\section*{Silicon yield from the carbon charge: margin comments}

\paragraph{The result, with its premises.}
Let $n$ be the moles of carbon that enter the reaction zone of a carbothermic furnace per mole of SiO$_2$, with $1<n<2$. If silicon, carbon and oxygen leave that zone as liquid Si, SiO gas and CO gas alone, then
\begin{equation}
\mathrm{SiO_2}+n\,\mathrm{C}\;\longrightarrow\;(n-1)\,\mathrm{Si}+(2-n)\,\mathrm{SiO}+n\,\mathrm{CO}.
\label{eq:overall}
\end{equation}
The silicon yield $y$, the fraction of the charged silicon atoms that leaves as liquid, is $n-1$. The fraction $2-n$ is lost as SiO.

\paragraph{Why no equilibrium constant is needed.}
Per mole of SiO$_2$, let $y$, $s$ and $g$ be the moles of Si, SiO and CO that leave. Three elements give three balances for three unknowns:
\begin{equation}
\text{Si: } y+s=1,\qquad \text{C: } g=n,\qquad \text{O: } s+g=2 .
\label{eq:balances}
\end{equation}
The last two give $s=2-n$, and the first then gives $y=n-1$. The furnace contents are taken as unchanged over the balance period, so a compound such as SiC that forms and is consumed inside the zone cancels from every balance.

\paragraph{Where the boundary runs.}
The model furnace is fed with coal and woodchips. Air reaches the charge top, and part of the fixed carbon burns there. Draw the boundary just beneath the burning layer and take four premises:
\begin{itemize}
\item the burnt carbon takes its oxygen from the air, and no air passes below the boundary;
\item volatile matter leaves above the boundary;
\item the quartz is pure SiO$_2$, and ash brings in neither silicon nor reducible oxide;
\item gas that crosses the boundary upward does not return.
\end{itemize}
Burnt carbon then removes no oxygen from the quartz and has to be subtracted before $n$ is formed.

\paragraph{The model charge.}
Take $m_{\mathrm q}=1000$ kg of quartz, $m_{\mathrm c}=450$ kg of coal and $m_{\mathrm w}=500$ kg of woodchips. The assumed fixed-carbon mass fractions, on the mass as charged, are $f_{\mathrm c}=60\,\%$ for the coal and $f_{\mathrm w}=15\,\%$ for the woodchips. An assumed fraction $b=6\,\%$ of the fixed carbon burns at the top. The electrodes release an assumed $w=0.10$ kg of carbon below the boundary per kilogram of liquid silicon produced. The atomic masses are $M_{\mathrm{Si}}=28.085$ amu, $M_{\mathrm O}=15.999$ amu and $M_{\mathrm C}=12.011$ amu, and $M_{\mathrm{SiO_2}}=M_{\mathrm{Si}}+2M_{\mathrm O}$.

The charge sends down the carbon mass
\begin{equation}
m_0=(1-b)\,(f_{\mathrm c}m_{\mathrm c}+f_{\mathrm w}m_{\mathrm w})=324.3\ \text{kg},
\label{eq:mass}
\end{equation}
which in moles per mole of SiO$_2$ is
\begin{equation}
n_0=\frac{m_0}{M_{\mathrm C}}\,\frac{M_{\mathrm{SiO_2}}}{m_{\mathrm q}}=1.622.
\label{eq:charge}
\end{equation}

\paragraph{Wrong attempt: the answer in this comment is false.}
``The carbon has been counted and the burnt part subtracted. Therefore
\begin{equation}
n=n_0 ,
\label{eq:faulty}
\end{equation}
and the yield is
\begin{equation}
y_{\mathrm{wrong}}=n_0-1=62.2\,\% .
\label{eq:wrong}
\end{equation}
The furnace delivers 291 kg of silicon from this charge and loses 37.8\,\% of its silicon as SiO.''

\paragraph{The symptom.}
Close the carbon balance in kilograms. In the attempt, the CO carries away 324.3 kg of carbon, which is all that the charge sent down. Yet to make 291 kg of silicon the electrodes release $w$ times that mass, or 29.1 kg of carbon, below the boundary. This carbon enters and has no exit. The attempt contradicts the electrode consumption even at its own predicted output.

\paragraph{The faulty line.}
It is \eqref{eq:faulty}. The balances \eqref{eq:balances} do not distinguish between carbon from coal, wood or electrode; $n$ counts every carbon atom that enters the zone. The subtraction of burnt carbon in \eqref{eq:mass} is right, but it completes the account of the charge and not that of the furnace.

\paragraph{The mended derivation.}
Electrode consumption is stated per mass of silicon, whereas $n$ is stated per mole of SiO$_2$. One mole of SiO$_2$ yields $y$ moles of silicon, of mass $yM_{\mathrm{Si}}$ per mole of SiO$_2$. The electrodes therefore add $wyM_{\mathrm{Si}}/M_{\mathrm C}$ moles of carbon:
\begin{equation}
n=n_0+\varepsilon y,\qquad \varepsilon=w\,\frac{M_{\mathrm{Si}}}{M_{\mathrm C}}=0.234.
\label{eq:total}
\end{equation}
The yield now stands on both sides of $y=n-1$:
\begin{equation}
y=n_0+\varepsilon y-1
\quad\Longrightarrow\quad
y=\frac{n_0-1}{1-\varepsilon}=81.2\,\% .
\label{eq:mended}
\end{equation}
The total carbon is $n=1.812$, which lies between 1 and 2 as \eqref{eq:overall} requires. The SiO loss is $2-n=18.8\,\%$.

The carbon balance closes as well. The charge sends down 324.3 kg and the electrodes add 38.0 kg. By the oxygen balance, $g=2-s=1+y$ moles of CO leave per mole of SiO$_2$, and they carry 362.3 kg of carbon, the sum of the two supplies.

\paragraph{Why one correction pass falls short.}
Adding the electrode carbon that belongs to the wrong yield gives $y_{\mathrm{wrong}}(1+\varepsilon)=76.8\,\%$, which is still too low. The additional silicon has its own electrode consumption, whose carbon frees more silicon, and so on. For $0<\varepsilon<1$ the passes add up to
\begin{equation}
y=y_{\mathrm{wrong}}\,(1+\varepsilon+\varepsilon^2+\cdots)=\frac{y_{\mathrm{wrong}}}{1-\varepsilon},
\label{eq:series}
\end{equation}
in agreement with \eqref{eq:mended}.

\paragraph{The size of the error.}
From \eqref{eq:wrong} and \eqref{eq:mended},
\begin{equation}
y-y_{\mathrm{wrong}}=\varepsilon y,\qquad
\frac{y-y_{\mathrm{wrong}}}{y}=\varepsilon .
\label{eq:error}
\end{equation}
At fixed $w$, the relative shortfall does not depend on the blend or on the burnt fraction. For the model charge the attempt is low by 19.0 percentage points of yield. In mass, the furnace delivers 380 kg of silicon, and the attempt misses 88.8 kg of it. The attempt also overstates the SiO loss, by a factor of 2.01.

\paragraph{What changes for the planner.}
Solving \eqref{eq:mended} for the charge gives the carbon to be sent down for a chosen yield:
\begin{equation}
n_0=1+(1-\varepsilon)\,y,\qquad 1<n_0<2-\varepsilon .
\label{eq:plan}
\end{equation}
The upper limit follows from $y<1$ and equals 1.766 here. With more charge carbon than this, and $w$ unchanged, \eqref{eq:mended} would give $y>1$ and a negative amount of SiO. The premises that the furnace contents are unchanged and that Si, SiO and CO alone leave the zone then cannot both hold. A planner who omits the electrodes would place this limit at $n_0=2$, too high by $\varepsilon$.

The step from \eqref{eq:mended} to the upper limit in \eqref{eq:plan} is drawn as the crossing of the mended yield with $y=1$, for $w$ fixed at 0.10 kg of carbon per kilogram of silicon. The line that omits the electrodes rises less steeply and reaches $y=1$ only at $n_0=2$, so the gap between the two yields widens as the charge carbon increases. The part of the mended line above $y=1$ only continues the formula and describes no steady operation under the stated premises.

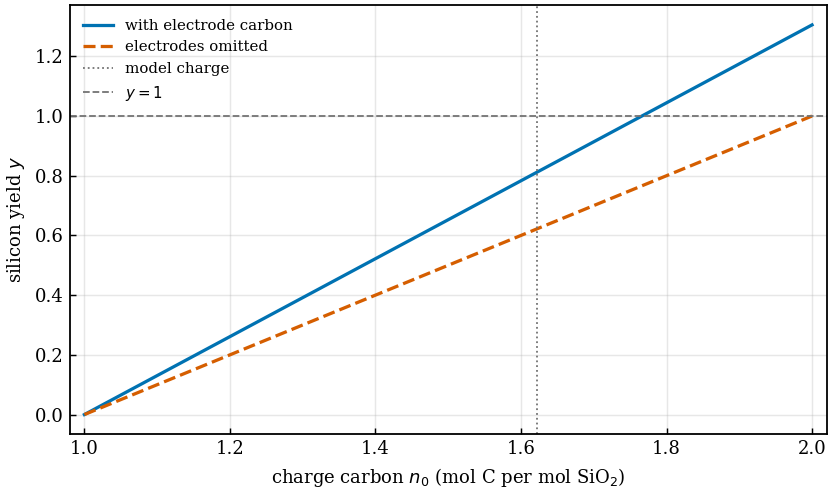

